Crack on one interface of a thin interlayer: invariance of G and scaling of K

1. Statement

A layer of material 2 occupies −h < y < 0, and material 1 fills the body on both sides of it. A straight crack lies on the upper interface, along y = 0, x < 0. Its tip is at the origin, and r is the distance from the tip. The premises are these.

(a) Both materials are homogeneous, isotropic and linearly elastic. The deformation is static plane strain without body forces.

(b) Displacement and traction are continuous across the interfaces, except on the crack. The crack faces are free of traction, and no contact condition is imposed on them.

(c) The layer is thin. This means the limit h/L → 0 at fixed elastic constants, where L is the smallest other length of the body, the crack and the loading. In the range h ≪ r ≪ L the field in material 1 is taken to be the crack-tip field of the homogeneous body, and the stresses and displacement gradients in the layer are taken to be of the same order in r, namely r^(−1/2).

The homogeneous body is the same body under the same loads, with the layer removed and the two parts of material 1 joined directly ahead of the crack. Its stress intensity factor is K_far = K_I + iK_II, with phase angle ψ, and its energy release rate is G_far. An energy release rate is the energy released per unit area of crack advance.

Material j has shear modulus μ_j, Poisson ratio ν_j with 0 ≤ ν_j < 1/2, and Young's modulus E_j = 2μ_j(1 + ν_j). Define

κ_j = 3 − 4ν_j,  E_j′ = E_j/(1 − ν_j²) = 8μ_j/(κ_j + 1).

The Dundurs parameters are

α = (E₁′ − E₂′)/(E₁′ + E₂′),
β = [μ₁(κ₂ − 1) − μ₂(κ₁ − 1)]/[μ₁(κ₂ + 1) + μ₂(κ₁ + 1)].  (1)

The oscillation index ε and the mean modulus E* are

ε = (1/2π) ln[(1 − β)/(1 + β)],  1/E* = (1/E₁′ + 1/E₂′)/2.  (2)

The complex stress intensity factor K of the interface crack is defined by the traction on the interface ahead of the tip, as r/h → 0:

σ_yy + iσ_xy = K (r/h)^(iε)/√(2πr).  (3)

With this convention K has the dimension of stress times the square root of length. Since (r/h)^(iε) has modulus 1, a different reference length in place of h changes the phase of K and leaves |K| unchanged.

General result. Under premises (a) to (c), the interface crack has the energy release rate of the homogeneous body,

G = G_far = |K_far|²/E₁′,  (4)

and the modulus of its stress intensity factor is

|K| = p |K_far|,  p = √[(1 − α)/(1 − β²)].  (5)

The factor p depends neither on h nor on ψ.

Result for the two-node strip. Let the layer lie between two slabs of material 1, each of thickness H, whose outer faces are held in rigid grips at a given relative displacement. With the constrained modulus M_j = 2μ_j(1 − ν_j)/(1 − 2ν_j), define the compliance ratios for opening and for sliding,

η_n = hM₁/(2HM₂),  η_s = hμ₁/(2Hμ₂).  (6)

For a semi-infinite crack and any layer thickness,

G/G_far = cos²ψ/(1 + η_n) + sin²ψ/(1 + η_s),  (7)

|K|/|K_far| = p √(G/G_far).  (8)

Equations (7) and (8) become (4) and (5) as h/H → 0.

Section 2 derives the relation between G and |K| at the tip, and section 3 proves (4) and (5). Section 4 solves the strip without premise (c), section 5 compares it with the general result, and section 6 gives numbers for bonded silicon wafers. Section 7 draws the consequence for the phase of K.

2. The tip field and its energy release rate

For r ≪ h the tip lies between two half-planes, with material 1 above and material 2 below. Put z = x + iy and let an asterisk on z, K, a coefficient or a function denote the complex conjugate; E* remains the real modulus of (2). In each material the Kolosov–Muskhelishvili representation gives the field through two analytic functions Φ and Ω:

σ_xx + σ_yy = 4 Re Φ(z),
σ_yy − iσ_xy = Φ(z) + Ω(z*) + (z − z*)[dΦ/dz]*,
2μ ∂(u_x + iu_y)/∂x = κΦ(z) − Ω(z*) − (z − z*)[dΦ/dz]*.  (9)

The functions Φ₁ and Ω₂ are defined in the upper half-plane, and Φ₂ and Ω₁ in the lower. Superscripts + and − denote boundary values on y = 0 from above and from below. On this line the terms with z − z* vanish.

The traction is continuous along the whole line, crack included, so Φ₁⁺ + Ω₁⁻ = Φ₂⁻ + Ω₂⁺. Hence Φ₁ − Ω₂ above and Φ₂ − Ω₁ below form one analytic function. Finite strain energy excludes a pole at the tip, so this function is regular there and does not enter the singular field. For the singular field we therefore set Ω₂ = Φ₁ and Ω₁ = Φ₂, and define a single function f by

Φ₁ = (1 + β)f above the line,  Φ₂ = (1 − β)f below it.

The definitions (1) and (2) give the identities

κ₁/(2μ₁) + 1/(2μ₂) = 4(1 − β)/E*,
1/(2μ₁) + κ₂/(2μ₂) = 4(1 + β)/E*.

Let δ_x and δ_y be the components of the displacement of the upper side minus that of the lower side. With these identities, (9) gives on y = 0

σ_yy − iσ_xy = (1 + β)f⁺ + (1 − β)f⁻,
∂(δ_x + iδ_y)/∂x = [4(1 − β²)/E*] (f⁺ − f⁻).  (10)

Ahead of the tip the jump vanishes, so f is analytic in the plane cut along the crack. On the crack the traction vanishes, so

f⁺/f⁻ = −(1 − β)/(1 + β) = −e^(2πε).

A power z^s has f⁺/f⁻ = e^(2πis), which requires s = n − 1/2 − iε with integer n. Finite strain energy requires n ≥ 0, and the terms with n ≥ 1 vanish at the tip. The singular term is n = 0. Ahead of the tip the first line of (10) equals 2f, so the normalisation (3) fixes

f(z) = K* (z/h)^(−iε)/[2√(2πz)].  (11)

On the crack faces z = re^(±iπ), and (11) gives

f⁺ − f⁻ = −iK* cosh(πε) (r/h)^(−iε)/√(2πr).

By (2), β = −tanh(πε), and so 1 − β² = 1/cosh²(πε). Insert both expressions in the second line of (10), use ∂/∂x = −∂/∂r on the crack, and integrate from the tip, where the jump is zero. Division by i and complex conjugation then give

δ_y + iδ_x = (8/E*) K (r/h)^(iε) √(r/2π)/[(1 + 2iε) cosh(πε)].  (12)

By Irwin's crack-closure argument, the energy released in a short advance a equals the work needed to close the crack again over that length:

G = (1/2a) ∫₀^a [σ_yy(x) δ_y(a − x) + σ_xy(x) δ_x(a − x)] dx,  a → 0.

Here the stresses are taken at the distance x ahead of a tip and the jumps at the distance a − x behind it. The integrand is the real part of (σ_yy − iσ_xy)(δ_y + iδ_x). With (3), (12) and ξ = x/a, the lengths a and h cancel:

G = [2|K|²/(πE* cosh(πε))] Re[Q/(1 + 2iε)],
Q = ∫₀¹ [(1 − ξ)/ξ]^(1/2 + iε) dξ.

Euler's beta integral and the reflection formula of the gamma function give

Q = Γ(1/2 − iε) Γ(3/2 + iε) = π(1 + 2iε)/[2 cosh(πε)].

Therefore

G = |K|²/[E* cosh²(πε)] = (1 − β²)|K|²/E*.  (13)

Equation (13) rests on premises (a) and (b) and holds for any layer thickness. For two identical materials β = 0 and E* = E₁′, and it reduces to G_far = |K_far|²/E₁′.

3. Proof of the general result

Take a contour C that runs counterclockwise around the tip from the lower crack face to the upper one. Let n be its outward normal, T the traction on it, dl its line element and W the strain energy density. Rice's integral is

J = ∫_C (W n_x − T·∂u/∂x) dl.  (14)

In a homogeneous elastic region without singularities or body forces, this integral vanishes around a closed path. On a contour shrunk onto the tip it equals the energy release rate for straight advance.

Divide the area between two such contours into its homogeneous parts and add the closed-path integrals around them. On the crack faces n_x = 0 and T = 0, so the faces contribute nothing. On a bonded interface n_x = 0 as well, because the interfaces are parallel to the crack. The displacement is continuous along the interface, and so is its tangential derivative ∂u/∂x, while the tractions on the two sides are equal and opposite. The contributions of the two sides cancel. Thus J has the same value on both contours, whether or not they cross the layer.

On a circle of radius r ≪ h, J equals the G of (13). On a circle of radius R with h ≪ R ≪ L, premise (c) makes the field in material 1 that of the homogeneous body. This circle crosses the layer twice, each time over a length of order h. The integrand there is of order 1/R, so the two crossings contribute a part of relative order h/R, which vanishes in the limit of premise (c). The rest of the circle gives G_far. Equality of the two values of J proves (4).

With (13), equation (4) reads

(1 − β²)|K|²/E* = |K_far|²/E₁′.

From (1) and (2),

E*/E₁′ = 2E₂′/(E₁′ + E₂′) = 1 − α.

Hence |K|² = |K_far|² (1 − α)/(1 − β²), which is (5). It follows that |K| is smaller than |K_far| when α > β² and larger when α < β², at the same G in both cases.

4. The two-node strip in closed form

The slabs occupy 0 < y < H and −H − h < y < −h, and the strip extends to infinity in both directions along x. The lower face is fixed. The upper face is displaced rigidly by Δ_x along x and by Δ_y along y. Premises (a) and (b) hold. In place of premise (c), the displacement is required to become independent of x far ahead of the tip and far behind it.

Far behind the tip, each of the two separated parts moves rigidly with its grip and stores no energy.

Far ahead of the tip, the stresses and the energy density are

σ_yy = M du_y/dy,  σ_xy = μ du_x/dy,
W = (M/2)(du_y/dy)² + (μ/2)(du_x/dy)².

Opening and sliding do not couple in W. Equilibrium makes σ_yy and σ_xy independent of y, so each displacement component is linear in y within each of the three layers. Its values on the two interfaces therefore determine it without approximation. For each direction the strip reduces to two nodes joined to each other and to the grips by three springs.

Consider opening. Let v_a be the value of u_y at y = 0 and v_b its value at y = −h. The stiffnesses per unit area are k₁ = M₁/H for each slab and k₂ = M₂/h for the layer. The energy per unit area is

U_n = (k₁/2)(Δ_y − v_a)² + (k₂/2)(v_a − v_b)² + (k₁/2)v_b².  (15)

It is least when

(k₁ + k₂)v_a − k₂v_b = k₁Δ_y,
−k₂v_a + (k₁ + k₂)v_b = 0.

The sum of these equations gives v_a + v_b = Δ_y. Their difference gives (k₁ + 2k₂)(v_a − v_b) = k₁Δ_y. Since k₁/(2k₂) is the η_n of (6),

v_b = Δ_y/[2(1 + η_n)],  v_a − v_b = η_nΔ_y/(1 + η_n).  (16)

All three springs carry the stress σ = k₁v_b, and their extensions add up to Δ_y. Hence

σ = M₁Δ_y/[2H(1 + η_n)],  U_n = σΔ_y/2 = M₁Δ_y²/[4H(1 + η_n)].  (17)

For sliding, the same equations hold with μ_j in place of M_j, Δ_x in place of Δ_y and η_s in place of η_n. Call the resulting energy U_s.

Now evaluate (14) on a contour made of the two gripped faces and two cross-sections, one far ahead and one far behind. On the grips n_x = 0 and ∂u/∂x = 0. On the rear cross-section W = 0 and T = 0. On the front cross-section n_x = 1 and ∂u/∂x = 0, which leaves the integral of W over the thickness. Thus G = U_n + U_s, that is,

G = M₁Δ_y²/[4H(1 + η_n)] + μ₁Δ_x²/[4H(1 + η_s)].  (18)

The homogeneous body is the strip with h = 0, for which η_n = η_s = 0. It is mirror-symmetric about the crack plane, so Δ_y produces pure mode I and Δ_x pure mode II. With G_far = |K_far|²/E₁′, equation (18) gives

K_I²/E₁′ = G_far cos²ψ = M₁Δ_y²/(4H),
K_II²/E₁′ = G_far sin²ψ = μ₁Δ_x²/(4H).  (19)

Substitution of (19) in (18) proves (7). Equation (13) gives |K|² = E*G/(1 − β²). Dividing this by |K_far|² = E₁′G_far and using E*/E₁′ = 1 − α proves (8).

5. Comparison with the general statement

The right side of (7) is a weighted mean of 1/(1 + η_n) and 1/(1 + η_s). If η_max and η_min are the larger and the smaller of the two ratios, then for every ψ

1/(1 + η_max) ≤ G/G_far ≤ 1/(1 + η_min).  (20)

Both bounds tend to 1 as h/H → 0. The strip thus yields (4) and (5) without the assumption of an intermediate field made in premise (c).

The layer enters (8) in two separate factors. The factor √(G/G_far) comes from the compliance that the layer adds to the strip, and it tends to 1 as the layer thins. The factor p comes from the two materials that meet at the tip, and it keeps its value for every h > 0. For p ≠ 1, the limit of |K| as h → 0 therefore differs from the value |K_far| that belongs to h = 0.

Equations (6) and (20) also give the meaning of "thin" for this geometry. The difference between G and G_far is small for every ψ when h is small compared with both 2HM₂/M₁ and 2Hμ₂/μ₁. For a layer softer than the slabs in both moduli, these lengths are shorter than 2H by the respective modulus ratios.

In pure opening the strip also shows the result at finite h. By (17), a homogeneous strip with slabs of thickness H(1 + η_n) carries the same stress σ at the same displacement Δ_y as the sandwich. Its energy release rate σΔ_y/2 is then identical to that of the sandwich. When K_far is taken from this strip of equal compliance, (4) and (5) hold exactly for every h. The same is true in pure sliding with slabs of thickness H(1 + η_s).

If the sandwich and the original homogeneous strip are instead compared at equal stress σ in pure opening, (17) gives G = Hσ²(1 + η_n)/M₁, so that G/G_far = 1 + η_n. The finite-thickness correction thus lowers G at equal displacement and raises it at equal stress. It vanishes with h/H in both comparisons.

6. Numbers for a polymer bond between silicon wafers

The compiled elastic constants of silicon, listed by Oses (2018), are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. To meet premise (a), each wafer is modelled as an isotropic solid with the Voigt averages of the bulk and shear moduli:

B₁ = (C₁₁ + 2C₁₂)/3 = 97.8 GPa,
μ₁ = (C₁₁ − C₁₂ + 3C₄₄)/5 = 68.0 GPa,
ν₁ = (3B₁ − 2μ₁)/[2(3B₁ + μ₁)] = 0.218.

The wafers have an assumed thickness H = 750 µm. The bond layer has h = 2 µm. It is a model polymer that stands for benzocyclobutene, with the assumed values E₂ = 3 GPa and ν₂ = 0.35. All results below belong to this model.

The moduli that enter the formulas are

wafers: E₁′ = 174 GPa, M₁ = 189 GPa;
layer: E₂′ = 3.42 GPa, M₂ = 4.81 GPa, μ₂ = 1.11 GPa.

Equations (1) and (2) give α = 0.9615, β = 0.219, ε = −0.0710 and E* = 6.71 GPa. The factor in (5) is p = 0.2012. It is the product of √(1 − α) = 0.1963 and 1/√(1 − β²) = 1.025. The compliance ratios (6) are η_n = 0.0522 and η_s = 0.0817.

Apply a pure opening Δ_y = 0.3 µm. By (19), the homogeneous strip has G_far = 5.66 J/m² and |K_far| = 0.992 MPa·m^(1/2). The general result predicts this same G for the sandwich, and |K| = 0.200 MPa·m^(1/2).

In the two-node solution (16), each wafer stretches by 143 nm and the layer by 14.9 nm, under the stress σ = 35.8 MPa. Equations (18) and (13) give G = 5.38 J/m² and |K| = 0.195 MPa·m^(1/2). These lie below the thin-layer values by 5.0 % and 2.5 %. The relative shortfall of G is η_n/(1 + η_n), which by (16) is also the share of the layer in the total extension, although the layer makes up 0.13 % of the thickness.

In pure opening at fixed H, (7) and (8) approach the general result as follows:

h = 20 µm: η_n = 0.522, G/G_far = 0.6569, |K|/|K_far| = 0.1631
h = 2 µm: η_n = 0.0522, G/G_far = 0.9504, |K|/|K_far| = 0.1962
h = 0.2 µm: η_n = 0.00522, G/G_far = 0.9948, |K|/|K_far| = 0.2007
h = 0.02 µm: η_n = 5.22 × 10⁻⁴, G/G_far = 0.9995, |K|/|K_far| = 0.2012
h → 0: η_n = 0, G/G_far = 1, |K|/|K_far| = 0.2012

Since η_s > η_n for these materials, pure sliding gives the lower bound in (20). For the layer of 2 µm it has G/G_far = 0.925 and |K|/|K_far| = 0.193. The condition G ≥ (1 − q)G_far is met for every ψ when

h ≤ 2H(μ₂/μ₁) q/(1 − q).

For a tolerance q = 0.01 this requires h ≤ 0.247 µm.

Suppose that the crack advances when G reaches an assumed interface toughness G_c = 10 J/m², taken to be independent of the phase angle. In the thin-layer limit, (4) and (13) then give two critical stress intensity factors for the same event:

|K_far| = √(E₁′G_c) = 1.32 MPa·m^(1/2),
|K| = √[E*G_c/(1 − β²)] = 0.265 MPa·m^(1/2).

In this limit an analysis that ignores the layer returns the interface toughness G_c unchanged, whereas its critical stress intensity factor must be multiplied by p to give the value at the tip.

The plot below shows G/G_far and |K|/|K_far| from (7) and (8) against the layer thickness h, in pure opening and in pure sliding, for the same polymer and wafers with H = 750 µm at fixed grip displacement. As the layer thins, G/G_far tends to 1 in both modes, whereas |K|/|K_far| levels off at p = 0.2012. To the left of the vertical line at h = 0.247 µm, G lies within 1 % of G_far for every ψ; for thicker layers both ratios fall, and they do so earlier in sliding than in opening.

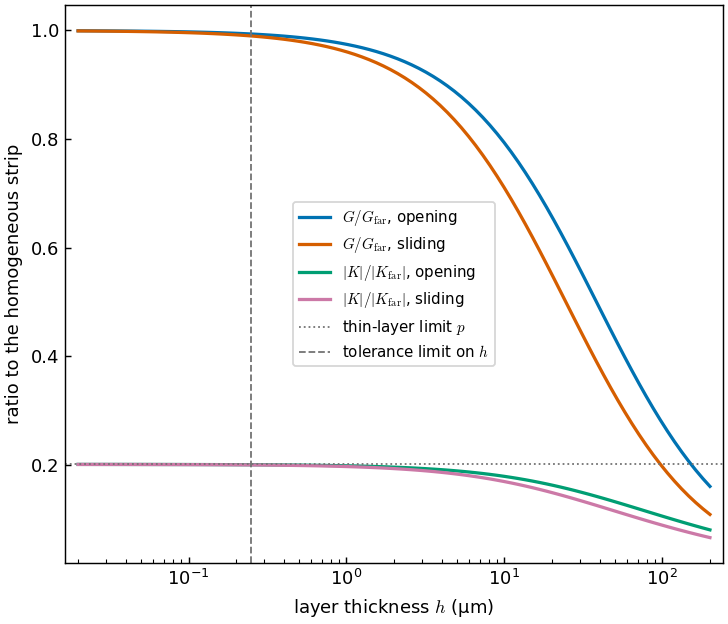

7. Consequence for the phase of K

In the thin-layer limit the tip field is linear in the two real loads K_I and K_II. It can therefore be written with two complex coefficients:

K = c₁K_far + c₂K_far*.

The layer thickness is the sole length in this limit, and K has the dimension of K_far by convention (3). The coefficients are thus functions of the ratios of the elastic constants and do not depend on h. The squared modulus is

|K|² = (|c₁|² + |c₂|²)|K_far|² + 2 Re(c₁c₂* K_far²).

By (5) this equals p²|K_far|² for every ψ, which requires c₁c₂* = 0 and |c₁|² + |c₂|² = p². One coefficient therefore vanishes and the other has modulus p. For identical materials c₁ = 1 and c₂ = 0. Take the coefficients to vary continuously with the elastic constants. Since p > 0, the modulus of c₂ cannot pass from 0 to p, and so

K = p e^(iω) K_far,  (21)

where the real angle ω depends on the ratios of the elastic constants and is left undetermined by the energy balance. By (3) and (21), the phase of the traction σ_yy + iσ_xy at a distance r ≪ h ahead of the tip is

ψ + ω + ε ln(r/h).

At fixed r and fixed K_far, a tenfold increase of h within the thin-layer range changes this phase by −ε ln 10, which is 9.36 degrees for the model of section 6, and leaves G and |K| unchanged.